Hydrogen, surface free energy and the ripple period of strained SiGe

RESULT

A strained film in equilibrium with H₂ at partial pressure p has surface free energy

g(p) = g₀ − N k T ln(1 + √(K p)).

At fixed temperature, strain and elastic constants, the critical ripple wavelength obeys

λ_c(p)/λ_c(0) = g(p)/g₀.

The period that grows fastest by surface diffusion has the same ratio.

1. PREMISES AND CONVENTIONS

Adsorption
• H₂ is an ideal gas. Adsorption is dissociative: H₂ + 2 empty sites ⇌ 2 H(ads).
• There are N equivalent sites per area. Each holds at most one H atom, and adsorbed atoms do not interact.
• Adsorbed H is in equilibrium with the gas everywhere on the surface, also while the surface changes shape.
• g₀ is the surface free energy at p = 0. g₀, N and K do not depend on surface orientation or strain.

Solid
• A coherent film of uniform, fixed composition lies on a thick substrate. Both are isotropic and linear elastic, with the same Young modulus E and Poisson ratio ν. The substrate is treated as a half-space.
• The flat film has in-plane strain ε along x and y, negative in compression. The flat substrate is unstrained.
• Areas are measured in the flat, uniformly strained state. Further elastic displacement leaves the surface free energy unchanged, so surface stress is zero. The mechanical load of the gas is also set to zero. The free surface therefore carries no traction.
• z points out of the solid. The surface is z = h(x) = A cos qx, with q > 0, λ = 2π/q and Aq ≪ 1. Its mean height is zero, so the film volume is fixed. The ripple does not cut the film–substrate interface.

k is the Boltzmann constant and T the temperature. Angle brackets ⟨ ⟩ denote the mean over one period in x.

2. SURFACE FREE ENERGY UNDER HYDROGEN

Chemical potential. For the ideal gas at reference pressure p°,

μ(H₂) = μ° + kT ln(p/p°).

One molecule supplies two adsorbed atoms. Equilibrium requires 2μ_H = μ(H₂), hence

μ_H = μ°/2 + (kT/2) ln(p/p°).

Grand partition function. Let j(T) be the partition function of one H atom on a site, including its binding energy. Define

ζ = j exp(μ_H/kT).

A patch with m sites can place n atoms in C(m,n) ways. Since the atoms do not interact, each arrangement has weight ζⁿ. The binomial theorem gives

Ξ = Σₙ C(m,n) ζⁿ = (1 + ζ)ᵐ, n = 0 … m.

Pressure. Inserting μ_H gives

ζ = j exp(μ°/2kT) √(p/p°) = √(K p),
K = j² exp(μ°/kT)/p°.

K depends on T but not on p.

Free energy. The gas fixes μ_H, so the potential to minimise is the grand potential. Adsorption contributes −kT ln Ξ = −m kT ln(1 + ζ) to the patch. Division by its area, with m/area = N, and addition of the bare-surface term give

g(p) = g₀ − N k T ln(1 + √(K p)). (1)

Coverage. The number of adsorbed atoms per area is −∂g/∂μ_H at fixed T. Since ∂ζ/∂μ_H = ζ/kT,

Nθ = N ζ/(1 + ζ), so θ = √(K p)/(1 + √(K p)).

Equivalently, θ²/(1 − θ)² = K p. This is Langmuir's dissociative isotherm: two adsorbed atoms balance one molecule and two empty sites.

Check by the Gibbs adsorption equation. At fixed T,

dg = −Nθ dμ_H = −(N k T/2) θ dp/p.

With ζ = √(K p), dp/p = 2 dζ/ζ. Therefore

g(p) − g₀ = −N k T ∫₀^√(Kp) dζ/(1 + ζ) = −N k T ln(1 + √(K p)).

The factor 1/2 from dissociation cancels the factor 2 from the square root. The prefactor in (1) is therefore N k T.

3. ELASTIC ENERGY OF A SMALL RIPPLE

Stress in the flat film. Hooke's law with equal in-plane stresses σ₀ and zero normal stress gives ε = (σ₀ − νσ₀)/E. Thus

σ₀ = E ε/(1 − ν). (2)

Energy to second order. Let u be the extra displacement caused by the ripple, with stress σ′ and strain ε′. It is periodic in x, independent of y and has u_y = 0. The elastic energy density is

film: w₀ + σ₀ ∂u_x/∂x + ½ σ′:ε′,
substrate: ½ σ′:ε′.

The w₀ term does not change, because the film volume is fixed. In the linear term, the divergence theorem leaves the free surface alone: the periodic sides cancel, and σ₀ has no component along the normal of the flat interface. On the free surface, n dS = (−h′, 0, 1) dx dy, where h′ = dh/dx. Per area, to second order in A,

U = −σ₀⟨h′ u_x⟩ + Q,

where u_x is taken at z = 0 and Q is the quadratic energy ½ σ′:ε′ integrated over depth and averaged over x.

Boundary condition. Minimising U with respect to u gives elastic equilibrium in the bulk and, at z = 0,

σ′_xz = σ₀ h′, σ′_zz = 0.

At the minimum of a linear plus a quadratic form, the quadratic part is minus half the linear part. Hence

U = −½ σ₀⟨h′ u_x⟩. (3)

Stress field. In plane strain, use an Airy function φ with

σ′_xx = ∂²φ/∂z², σ′_zz = ∂²φ/∂x², σ′_xz = −∂²φ/∂x∂z, ∇⁴φ = 0.

The solution with the parity of the ripple that decays for z → −∞ is

φ = (a + bz) e^{qz} cos qx.

The condition σ′_zz = 0 at z = 0 gives a = 0. Then σ′_xz = bq sin qx at z = 0. The required value is σ₀h′ = −σ₀Aq sin qx, so b = −σ₀A and

φ = −σ₀ A z e^{qz} cos qx.

At the surface,

σ′_xx = −2σ₀ q A cos qx = −2σ₀ q h.

The extra stress opposes σ₀ at the crests and adds to it in the troughs.

Surface displacement. Plane strain and σ′_zz = 0 give σ′_yy = νσ′_xx at the surface. Hooke's law becomes

∂u_x/∂x = (1 − ν²)σ′_xx/E.

Integration without a rigid shift gives

u_x = −2(1 − ν²)σ₀ A sin qx/E.

Elastic energy. Insert u_x and h′ = −Aq sin qx into (3), with ⟨sin² qx⟩ = 1/2:

U = −(1 − ν²)σ₀² q A²/(2E) = −B q A²/4,
B = 2(1 − ν²)σ₀²/E. (4)

The ripple lowers the elastic energy for either sign of ε, because B contains σ₀².

4. CRITICAL WAVELENGTH

Surface contribution. The area ratio is √(1 + h′²) = 1 + h′²/2 to second order. Since ⟨h′²⟩ = A²q²/2, the extra surface free energy per projected area is g q²A²/4. Here g is g(p), because μ_H is uniform and the adsorbate stays in equilibrium with the gas.

Total. Adding the elastic part gives

F = (A²/4)(g q² − B q). (5)

F is negative for q < q_c = B/g. Ripples longer than

λ_c = 2π/q_c = 2πg/B = πE g/[(1 − ν²)σ₀²]

lower the free energy; shorter ripples raise it. With (2),

λ_c(p) = π(1 − ν) g(p)/[(1 + ν) E ε²]. (6)

Ratio. At fixed ε, E and ν, the factor multiplying g(p) in (6) does not depend on p. With (1),

λ_c(p)/λ_c(0) = g(p)/g₀ = 1 − (N k T/g₀) ln(1 + √(K p)). (7)

A positive g(p) is required for a finite positive λ_c. Equation (1) turns this into

√(K p) < exp[g₀/(N k T)] − 1.

5. FASTEST-GROWING PERIOD

Driving force. Let χ be the free energy per volume added at the surface. F is quadratic in h and unchanged by translation and reflection in x, so a cosine ripple gives χ = c(q)h. A change δA changes F by ⟨χ δh⟩ = ½ cA δA. Comparison with (5) gives

c = g q² − B q.

Growth rate. Assume transport by surface diffusion, with a positive coefficient M uniform along the surface:

∂h/∂t = M ∂²χ/∂x².

For h proportional to e^{rt} cos qx,

r = −M q² c = M q³(B − g q).

Maximum. Setting dr/dq = M q²(3B − 4g q) = 0 at q > 0 gives q_m = 3B/(4g). The derivative changes there from positive to negative, so this is the maximum. Therefore

λ_m = 2π/q_m = (4/3) λ_c. (8)

M cancels from the period, even if M depends on p. Hence λ_m(p)/λ_m(0) = g(p)/g₀.

The maximum rate is r_m = 27 M B⁴/(256 g³). It retains M, so the ratio of periods alone does not fix the ratio of growth rates.

6. PRESSURE DEPENDENCE

Differentiating (1) at fixed T gives

dg/d ln p = −½ N k T θ.

At fixed strain, (6) then gives

dλ_c/d ln p = −λ_c(0) N k T θ/(2g₀).

The two limits follow from (1):
• K p → 0: (g₀ − g)/√(K p) → N k T. The first reduction is proportional to √p.
• K p → ∞, as a limit of the adsorption formula: g₀ − g − ½ N k T ln(K p) → 0. The coverage approaches one, but the free-energy reduction still grows logarithmically. This limit applies to λ_c while g remains positive.

7. NUMERICAL ILLUSTRATION

Take a model Si-rich SiGe film at 600 °C in 20 Torr of H₂. The following parameters are assumed:

g₀ = 1.4 J/m²
N = 7 × 10¹⁴ cm⁻²
K = 0.2 Torr⁻¹ at the stated temperature
|ε| = 0.01
E = 150 GPa
ν = 0.25

Adsorption: T = 873.15 K and √(K p) = 2. The coverage is θ = 0.667. The energy scale is N k T = 0.0844 J/m², and (1) gives

g₀ − g(p) = 0.0927 J/m²,
g(p) = 1.31 J/m².

Ripple: (6) and (8) give

Without hydrogen: λ_c = 175.9 nm, λ_m = 234.6 nm.
With hydrogen: λ_c = 164.3 nm, λ_m = 219.0 nm.

The ratio is g(p)/g₀ = 0.9338. In this model, hydrogen shortens both wavelengths by 6.62 %, at unchanged temperature, strain and elastic constants. The critical wavelength falls by 11.6 nm and the fastest-growing period by 15.5 nm.

Equation (7) is plotted here against the H₂ pressure, together with its limit for K p → ∞ from section 6, with the temperature held at 600 °C and g₀, N and K at the values above. The ratio falls steadily with pressure and approaches the logarithmic limit from below. At the 20 Torr of the example the two curves are still visibly apart, so the full expression is needed there.

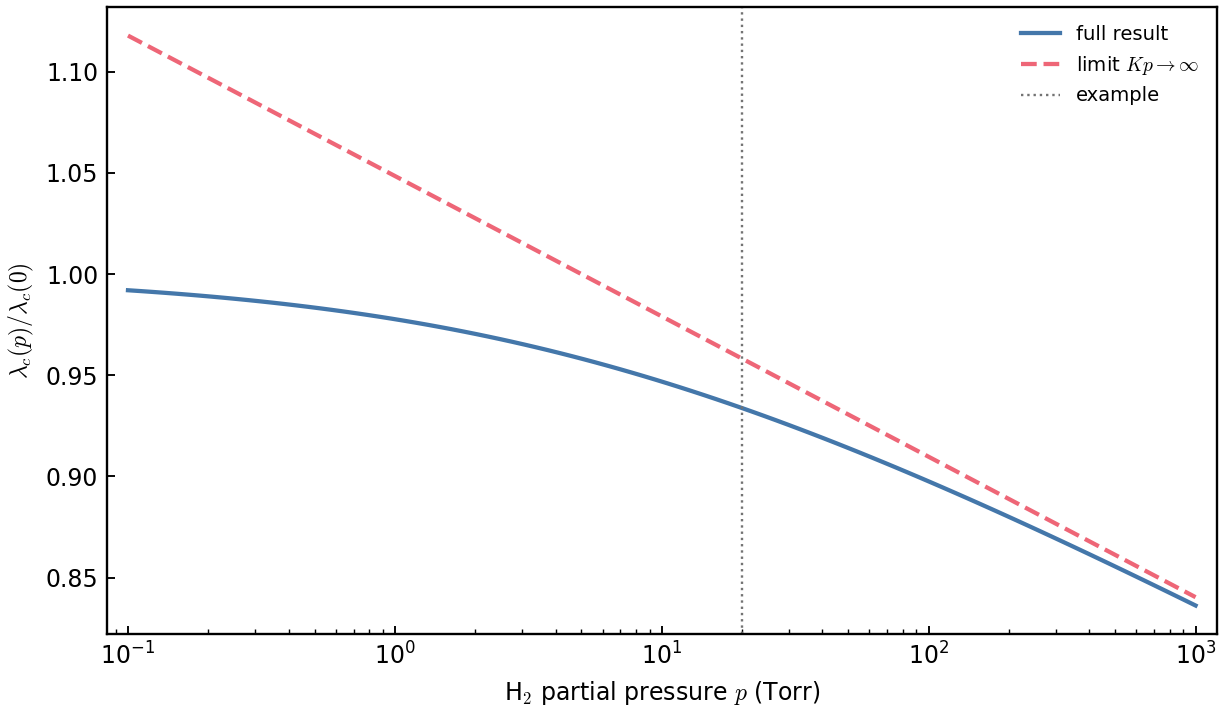

